**Student:** I have a logic gate whose inputs switch at unrelated times, and I want its average power. I know how often each input switches. Can I get the output's switching rate without simulating waveforms?

**Lecturer:** Yes, for inputs that are mutually independent and stationary. We'll use these conventions throughout.

- Each signal $x_i(t)$ takes the values 0 and 1. At a switching instant it already has its new value.
- *Stationary* means that shifting the time axis leaves the statistics of the whole waveform unchanged.
- The *transition density* $D(x)$ is the expected number of transitions per unit time, with rising and falling ones both counted. It is finite for every input.
- The module has zero delay: $y(t)=f(x_1(t),\dots,x_n(t))$ at every instant.
- $p_i=P(x_i=1)$, and $\oplus$ is exclusive OR.

By stationarity, the expected number of transitions of $x_i$ in a window of length $T$ is $D(x_i)\,T$, wherever the window lies.

## Problem 1: When does one input flip the output?

*Input $x_i$ switches while all other inputs hold. Find the condition for $y$ to switch. Evaluate it for input $x_1$ of the three-input majority gate, whose output is 1 when at least two inputs are 1.*

**Student:** Doesn't that depend on whether $x_i$ rises or falls?

**Lecturer:** Write down the two output values involved. They are $y(x_i=0)$ and $y(x_i=1)$, with the other inputs at their present values. A rising edge takes $y$ from the first to the second, and a falling edge takes it back. In both cases $y$ switches exactly when the two values differ. That is what the **Boolean difference** records:

$$\frac{\partial y}{\partial x_i}=y(x_i=1)\oplus y(x_i=0).$$

The output switches if this equals 1 and holds if it equals 0. The direction of the edge drops out.

**Student:** And for the majority gate?

**Lecturer:** With $x_1=1$, one more 1 is enough, so $y=x_2\ \text{OR}\ x_3$. With $x_1=0$, both others are needed, so $y=x_2\ \text{AND}\ x_3$. These two differ when exactly one of $x_2,x_3$ is 1:

$$\frac{\partial y}{\partial x_1}=x_2\oplus x_3 .$$

Notice that $x_1$ itself is absent. This holds for every function, because both terms of the Boolean difference have $x_i$ replaced by a constant. We'll need that in Problem 3.

## Problem 2: Can two inputs switch at the same instant?

*Let $x_i$ and $x_j$ be independent and stationary with finite transition densities. Show that they switch simultaneously with probability zero.*

**Student:** Why not simply assume it?

**Lecturer:** Because it follows from what we have already assumed. Choose a fixed instant $t$ and a short interval of length $h$ that ends at $t$. If $x_j$ switches at $t$, the interval contains at least one transition. The probability of at least one transition can't exceed the expected number of transitions, so

$$P(x_j\text{ switches at }t)\le D(x_j)\,h .$$

This is true for every $h>0$. Letting $h\to0$ gives probability zero.

**Student:** But $x_j$ does switch at some instants. How can each instant have probability zero?

**Lecturer:** A window contains uncountably many instants, and zero probabilities add up to zero over countable collections. The transitions of $x_i$ are such a collection: a finite density means finitely many of them in each finite window, with probability one.

So fix the waveform of $x_i$, with its transition times $t_1,t_2,\dots$ By independence, this tells us nothing about $x_j$, and the bound still applies at each $t_k$. Hence

$$P(x_j\text{ switches at some }t_k)\le\sum_k 0=0 .$$

Averaging over the waveforms of $x_i$ leaves zero. With finitely many inputs there are finitely many pairs, so no pair switches together, with probability one.

## Problem 3: The propagation rule

*The inputs $x_1,\dots,x_n$ are mutually independent and stationary, with finite densities. Express $D(y)$ through the $D(x_i)$.*

**Lecturer:** Let $x_i$ have $n_i$ transitions in a window of length $T$, at times $t_{i1},t_{i2},\dots$ Write $b_i(t)$ for the value of $\partial y/\partial x_i$ at time $t$. By Problem 2, the other inputs hold at each $t_{ik}$. By Problem 1, that transition then produces $b_i(t_{ik})$ output transitions, which is either 1 or 0. Since $y$ can't switch unless an input does, the output count is

$$n_y=\sum_{i=1}^{n}\sum_{k=1}^{n_i} b_i(t_{ik}).$$

**Student:** Now you'll replace $b_i(t_{ik})$ by its average. But you look at $b_i$ at special instants, the ones where $x_i$ switches. Why should the ordinary probability apply there?

**Lecturer:** This is where independence enters. The value $b_i$ depends on the other inputs and not on $x_i$. Fixing the waveform of $x_i$, and with it the times $t_{ik}$, therefore leaves the statistics of $b_i$ unchanged. The other inputs are stationary and mutually independent, so they are jointly stationary, and $P(b_i(t)=1)$ is the same at all $t$. Thus

$$E\Big[\sum_{k=1}^{n_i} b_i(t_{ik})\,\Big|\,x_i\Big]=n_i\,P\!\left(\frac{\partial y}{\partial x_i}=1\right).$$

Now average over $x_i$, using $E[n_i]=D(x_i)T$. Sum over $i$ and divide by $T$:

$$\boxed{D(y)=\sum_{i=1}^{n}P\!\left(\frac{\partial y}{\partial x_i}=1\right)D(x_i)}$$

For the majority gate, the first weight is $P(x_2\oplus x_3=1)=p_2(1-p_3)+p_3(1-p_2)$. The other two follow by exchanging labels.

**Student:** Suppose the inputs are dependent but still never switch together. Wouldn't that be enough?

**Lecturer:** Try a two-input AND gate with $x_2(t)=x_1(t-\tau)$, and let every high and every low interval of $x_1$ last longer than $\tau$. The signals never switch together, because $x_2$ follows each edge of $x_1$ before the next edge arrives. When $x_1$ rises, $x_2$ is still 0 and $y$ holds. Then $x_2$ rises and $y$ rises. When $x_1$ falls, $y$ falls, and the later fall of $x_2$ changes nothing. Each pulse of $x_1$ gives one pulse of $y$, so $D(y)=D(x_1)$.

The Boolean differences are $x_2$ and $x_1$, each equal to 1 with probability $p_1$. The boxed sum would give $2p_1D(x_1)$, which is wrong unless $p_1=1/2$. So the absence of simultaneous switching can't replace independence.

## Problem 4: A check by counting states

*Each input of a two-input AND gate is an independent random telegraph signal: it rises at rate $u_i$ when low and falls at rate $d_i$ when high, with constant rates. Find $D(y)$ without Boolean differences and compare.*

**Student:** Good. I'd like to see the rule survive a calculation that doesn't use it.

**Lecturer:** First take one input. In the stationary state, rises and falls are equally frequent:

$$(1-p_i)u_i=p_id_i,\qquad p_i=\frac{u_i}{u_i+d_i}.$$

Its transition density is the sum of the two rates of occurrence:

$$D(x_i)=(1-p_i)u_i+p_id_i=2p_id_i=\frac{2u_id_i}{u_i+d_i}.$$

Now take the gate. Its output is high in the single state $(1,1)$, which has probability $p_1p_2$. The pair leaves this state when either input falls, at total rate $d_1+d_2$. So $y$ falls $p_1p_2(d_1+d_2)$ times per unit time on average. Rises and falls of $y$ alternate, so they have equal densities, and

$$D(y)=2p_1p_2(d_1+d_2)=p_2\,(2p_1d_1)+p_1\,(2p_2d_2)=p_2D(x_1)+p_1D(x_2).$$

**Student:** And the rule?

**Lecturer:** For $y=x_1\ \text{AND}\ x_2$ we have $\partial y/\partial x_1=x_2$ and $\partial y/\partial x_2=x_1$. The weights are $p_2$ and $p_1$, and the two results agree.

## Problem 5: What a common clock changes

*Three signals drive an XOR gate, $y=x_1\oplus x_2\oplus x_3$. They now change at common clock edges, which come at fixed times with frequency $f$. At each edge, input $i$ toggles with probability $a_i$, independently of the other inputs. Find $D(y)$.*

**Student:** The inputs are still independent. Doesn't the boxed rule apply?

**Lecturer:** Stationarity is gone. A short window that contains an edge has a different expected count from one that lies between edges. The bound in Problem 2 then fails at the edges, and inputs can toggle together.

**Student:** What if I give the clock a random phase, so that no instant is special?

**Lecturer:** If all inputs share that phase, they become dependent. Seeing $x_1$ switch tells you when the others may switch. One premise or the other is lost, so we count directly.

The XOR output toggles at an edge when an odd number of inputs toggle. Let $s_i=-1$ if input $i$ toggles and $s_i=+1$ if it doesn't. Then $E[s_i]=1-2a_i$, and the product $s_1s_2s_3$ is $-1$ for an odd number of toggles and $+1$ for an even number. By independence,

$$1-2P(\text{odd})=(1-2a_1)(1-2a_2)(1-2a_3).$$

With $f$ edges per unit time, counted over whole clock periods,

$$D_{\text{clk}}(y)=\frac f2\Big[1-(1-2a_1)(1-2a_2)(1-2a_3)\Big].$$

**Student:** How does this compare with the sum of the input densities?

**Lecturer:** The input densities are $D(x_i)=fa_i$. If two inputs toggle at an edge, they contribute two transitions and the output makes none. If three toggle, they contribute three and the output makes one. Either way two transitions are lost, so

$$\sum_i D(x_i)-D_{\text{clk}}(y)=2f\,P(\text{at least two toggle}),$$

$$P(\text{at least two toggle})=a_1a_2+a_2a_3+a_3a_1-2a_1a_2a_3 .$$

Now hold the densities fixed and let $f\to\infty$, so that $a_i=D(x_i)/f\to0$. This probability falls as $1/f^2$, the loss falls as $1/f$, and $D_{\text{clk}}(y)$ tends to $\sum_iD(x_i)$.

## Problem 6: The three-input XOR with asynchronous inputs

*Three independent stationary signals with $D(x_1)=$ 0.12, $D(x_2)=$ 0.08 and $D(x_3)=$ 0.06 transitions per nanosecond drive a zero-delay gate $y=x_1\oplus x_2\oplus x_3$. The supply voltage is $V=$ 0.7 V, and the output node has an assumed constant capacitance $C=$ 2 fF to ground. Each output transition runs over the full swing.*

*(a) Find $D(y)$. (b) Find the average power dissipated in switching the output node. (c) Compare $D(y)$ with the clocked case at $f=$ 1 edge per nanosecond and equal input densities. (d) Build the gate from two two-input XOR gates, and choose the input order that dissipates least.*

**Student:** You haven't given me the probabilities $p_i$.

**Lecturer:** See whether you need them. **For (a)**, take the Boolean difference with respect to $x_1$:

$$\frac{\partial y}{\partial x_1}=(1\oplus x_2\oplus x_3)\oplus(0\oplus x_2\oplus x_3)=1 .$$

The terms $x_2$ and $x_3$ each appear twice and cancel. By symmetry, the other two differences are 1 as well. All three weights equal 1, whatever the $p_i$ are:

$$D(y)=D(x_1)+D(x_2)+D(x_3).$$

This gives 0.260 transitions per nanosecond. Every input transition reaches the output.

**Student:** For **(b)**, a rising edge draws charge $CV$ from the supply, so energy $CV^2$. Do I multiply that by $D(y)$?

**Lecturer:** That would count too much, because $D(y)$ includes the falling edges. Follow the dissipation instead. While the node charges from 0 to $V$, the charge $C\,dv$ drops through the voltage $V-v$. While it discharges, the charge drops through $v$:

$$\int_0^V C(V-v)\,dv=\int_0^V Cv\,dv=\tfrac12CV^2 .$$

Each transition, in either direction, dissipates 0.490 fJ. The average power is therefore

$$P=\tfrac12CV^2D(y),$$

which is 127 nW for this model node.

**For (c)**, put $a_i=D(x_i)/f$ into the result of Problem 5. The clocked output makes 0.219 transitions per nanosecond. The difference of 0.0409 per nanosecond comes from edges at which at least two inputs toggle. The asynchronous inputs have no such cancellation.

The plot below shows $D_{\text{clk}}(y)$ against the clock frequency $f$, with the input densities held at 0.12, 0.08 and 0.06 transitions per nanosecond. As $f$ grows, the clocked density rises towards the asynchronous value, because fewer transitions are lost to inputs toggling together.

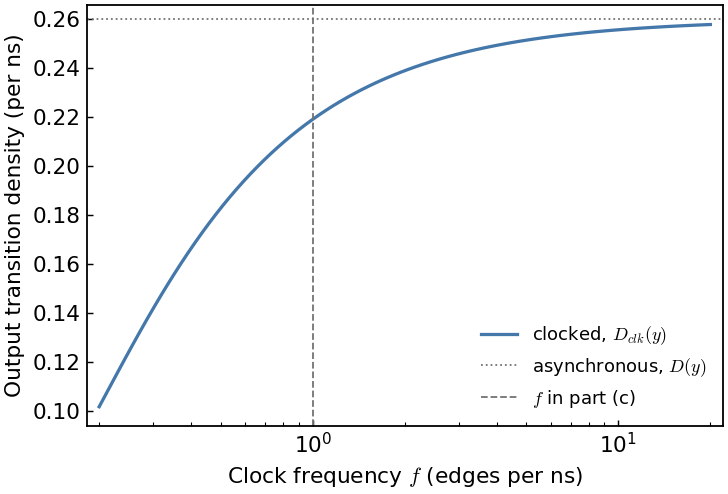

**Student:** In **(d)**, the final output is the same function. Why should the order matter?

**Lecturer:** Because there is now an internal node. Let $w=x_i\oplus x_j$ and $y=w\oplus x_k$, with both gates free of delay and the same assumed capacitance $C$ on each node. The signal $w$ is stationary and independent of $x_k$, so the rule applies to each gate in turn:

$$D(w)=D(x_i)+D(x_j),\qquad D(y)=D(w)+D(x_k).$$

The output density agrees with part (a). The total power of the two nodes is

$$P_{\text{tot}}=\tfrac12CV^2\,[D(w)+D(y)]=\tfrac12CV^2\,[2D(y)-D(x_k)].$$

It is smallest when $x_k$, the input that enters last, has the largest density.

| Input entering last | $D(w)$ (per ns) | $P_{\text{tot}}$ (nW) |
|---|---|---|
| $x_1$ | 0.140 | 196 |
| $x_2$ | 0.180 | 216 |
| $x_3$ | 0.200 | 225 |

**Student:** So I connect $x_2$ and $x_3$ to the first gate and bring in $x_1$ at the second. The busiest signal then passes through one gate instead of two.

**Lecturer:** Yes. Its transitions charge and discharge $y$ but never reach $w$, and that gives the lowest power of the three orders.